Contact resistance of a graphene electrode overlapping monolayer MoS₂

Problem

A graphene strip lies on a monolayer MoS₂ strip. Both have the width W = 2 µm, and they overlap over a length d = 1.5 µm, from x = 0 to x = d. The MoS₂ channel arrives from x < 0 and ends at x = d. The graphene begins at x = 0 and continues to x > d. A steady current I = 10 µA enters the overlap through the MoS₂ at x = 0 and leaves it through the graphene at x = d.

Describe the contact by a model with three assumed parameters:

sheet resistance of the MoS₂ in the overlap, Rs = 10000 Ω per square;
sheet resistance of the graphene, which acts as the metal, Rm = 1000 Ω per square;
specific contact resistivity of the interface, ρc = 10⁻⁵ Ω cm².

All numerical results belong to this model. Each layer is a uniform sheet that obeys Ohm's law locally, with potential Vs(x) in the MoS₂ and Vm(x) in the graphene. The current per unit area that passes from the MoS₂ into the graphene is j = (Vs − Vm)/ρc. The three parameters are independent of position and current, nothing varies across the width, and no current passes through the end edge of either layer.

(a) Find the current in each layer and the transfer length L.
(b) Derive and evaluate the contact resistance R = [Vs(0) − Vm(d)]/I.
(c) Find j at both edges and at its minimum. How much current crosses the interface on either side of the minimum?
(d) Find the overlap length that makes R smallest, and that smallest value.
(e) Which contact resistivity would be inferred from the R of part (b) if the graphene were treated as an equipotential?

Solution

(a) Currents and transfer length

Let Is(x) and Im(x) be the currents in the MoS₂ and in the graphene, counted positive along +x. Charge conservation gives Is + Im = I at every x in the overlap. Ohm's law in the two sheets and the current balance of a slice of length dx read

dVs/dx = −Rs Is/W,  dVm/dx = −Rm Im/W,  (1)

dIs/dx = −W j = −W (Vs − Vm)/ρc.  (2)

Write S = Rs + Rm. Differentiating (2) and inserting (1) with Im = I − Is gives

d²Is/dx² = (Rs Is − Rm Im)/ρc = (Is − I Rm/S)/L²,  with L = √(ρc/S).  (3)

The graphene carries no current at its end x = 0, and the MoS₂ carries none at its end x = d. The boundary conditions are therefore Is(0) = I and Is(d) = 0.

The constant I Rm/S is a particular solution of (3). With λ = d/L, the general solution can be written

Is = I Rm/S + A sinh((d − x)/L) + B sinh(x/L).

The condition at x = 0 gives A sinh λ = I Rs/S, and the condition at x = d gives B sinh λ = −I Rm/S. Hence

Is(x) = (I/S) {Rm + [Rs sinh((d − x)/L) − Rm sinh(x/L)]/sinh λ},  (4)

Im(x) = (I/S) {Rs − [Rs sinh((d − x)/L) − Rm sinh(x/L)]/sinh λ}.  (5)

With S = 11000 Ω and ρc = 1000 Ω µm²,

L = √(1000 Ω µm² / 11000 Ω) = 0.3015 µm.

This gives λ = 4.975, cosh λ = 72.37 and sinh λ = 72.37.

(b) Contact resistance

Inserting (4) in (2) and using ρc = S L² gives the voltage across the interface:

Vs − Vm = ρc j = (I L/W) [Rs cosh((d − x)/L) + Rm cosh(x/L)]/sinh λ.  (6)

Follow the path that crosses the interface at x = 0 and then runs along the graphene to x = d. By (1),

I R = [Vs(0) − Vm(0)] + (Rm/W) ∫ Im dx,

where the integral runs from 0 to d. Each of the two hyperbolic sines in (5) integrates to L (cosh λ − 1), so

∫ Im dx = (I/S) [Rs d − (Rs − Rm) L (cosh λ − 1)/sinh λ].

Together with (6) at x = 0 this yields

R W = Rs Rm d/S + L [S (Rs cosh λ + Rm) − Rm (Rs − Rm)(cosh λ − 1)]/(S sinh λ).

In the square bracket the coefficient of cosh λ is S Rs − Rm (Rs − Rm) = Rs² + Rm². The remaining terms add up to S Rm + Rm (Rs − Rm) = 2 Rs Rm. Thus

R = (1/W) { Rs Rm d/(Rs + Rm) + L [(Rs² + Rm²) cosh(d/L) + 2 Rs Rm]/[(Rs + Rm) sinh(d/L)] }.  (7)

The first term is the resistance of the two sheets in parallel over the length d. The second is the additional resistance of transferring the current from one sheet to the other. Under the stated premises, (7) holds for any d > 0 and any ratio Rm/Rs.

The first term in the braces is

909.1 Ω × 1.5 µm = 1364 Ω µm,

and the second is

0.3015 µm × 9208 Ω = 2776 Ω µm.

Their sum is R W = 4140 Ω µm, so

R = 2070 Ω.

The voltage across the contact is I R = 20.7 mV.

(c) Current crowding

Equation (6) gives at the two edges

j(0) = I (Rs cosh λ + Rm)/(W L S sinh λ) = 15.1 µA/µm²,

j(d) = I (Rs + Rm cosh λ)/(W L S sinh λ) = 1.72 µA/µm².

The mean over the overlap is I/(W d) = 3.33 µA/µm², so the density at the entry edge is 4.53 times the mean.

By (6), j is positive and d²j/dx² = j/L² > 0. Its slope is negative at x = 0 and positive at x = d. It therefore has one minimum inside the overlap, at the point x₀ where

Rs sinh((d − x₀)/L) = Rm sinh(x₀/L).  (8)

Writing the hyperbolic sines as exponentials and solving for exp(2x₀/L) gives

x₀ = d/2 + (L/2) ln[(Rs exp λ + Rm)/(Rs + Rm exp λ)] = 1.09 µm.

There (6) gives j(x₀) = 0.820 µA/µm². The current thus crowds toward both edges, more strongly toward the edge at which the more resistive layer carries the whole current.

Condition (8) makes the square bracket in (4) vanish, so Is(x₀) = I Rm/S. The current that crosses the interface between 0 and x₀ is therefore I Rs/S = 9.09 µA. The remaining I Rm/S = 0.909 µA crosses between x₀ and d.

(d) Overlap of least resistance

Put G = √(Rs Rm), so that Rs² + Rm² = S² − 2G². Differentiating (7) at fixed L gives

W ∂R/∂d = G²/S − (S² − 2G² + 2G² cosh λ)/(S sinh²λ) = [G² (cosh λ − 1)² − S²]/(S sinh²λ).

The last numerator rises monotonically from −S² at λ = 0 and changes sign once. Hence R has a single minimum, at cosh λ* = 1 + S/G, that is at

d* = L arcosh(1 + S/G).  (9)

At this point sinh λ* = √(S (S + 2G))/G, and the square bracket in (7) equals S (S + 2G)(S − G)/G. It follows that

Rmin = (1/W) [G² d*/S + L (S − G) √(1 + 2G/S)].  (10)

With G = 3162 Ω,

d* = 2.18 L = 0.657 µm,  Rmin = 1782 Ω.

The given overlap is longer than d*. Shortening it to d* lowers the resistance between the two edges of the overlap by 13.9 %. For d/L → ∞ the slope ∂R/∂d tends to Rs Rm/(S W) = 455 Ω/µm, because added length then adds the resistance of the two sheets in parallel.

The overlap length d is varied in the plot of (7), with W = 2 µm, Rs = 10000 Ω, Rm = 1000 Ω and ρc = 10⁻⁵ Ω cm² held fixed. R falls steeply at short overlaps, passes through its minimum of 1782 Ω at d* = 0.657 µm, and then rises with a slope that approaches that of the parallel-sheet term. In the limit Rm → 0, where the graphene is an equipotential, the resistance only falls toward a constant and has no minimum.

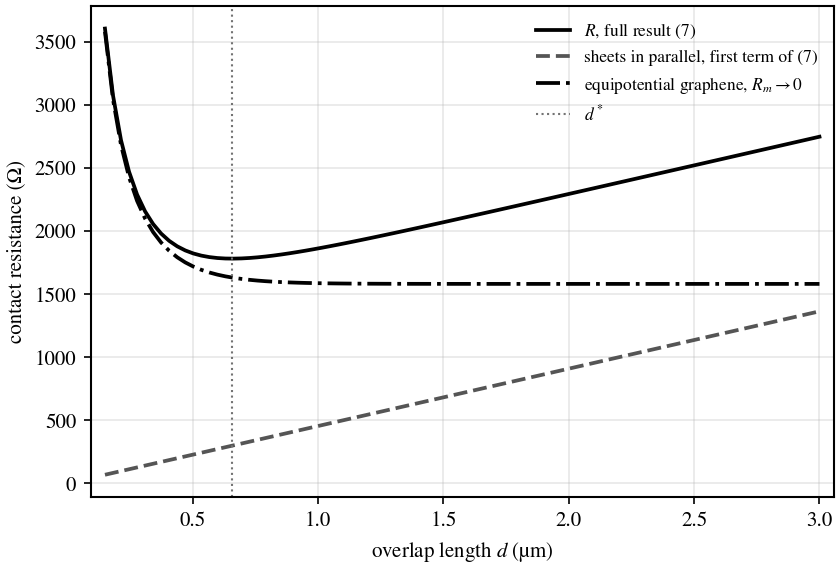

(e) Contact resistivity inferred with an equipotential electrode

An equipotential electrode corresponds to Rm → 0. In this limit (7) becomes

R₀ = (Rs L₀/W) coth(d/L₀),  with L₀ = √(ρc/Rs).  (11)

For the assumed ρc, L₀ = 0.316 µm and R₀ = 1581 Ω. The resistance of part (b) is higher by 30.9 %.

To account for that resistance with (11), one needs an apparent transfer length La that satisfies

La coth(d/La) = R W/Rs = 0.4140 µm.

Both factors on the left increase with La, and their product runs from zero to infinity, so there is one root. Numerical solution gives La = 0.4134 µm. The apparent contact resistivity is

ρa = Rs La² = 1710 Ω µm² = 1.71 × 10⁻⁵ Ω cm².

Treating the graphene as an equipotential therefore overestimates the contact resistivity of this model contact by a factor of 1.71.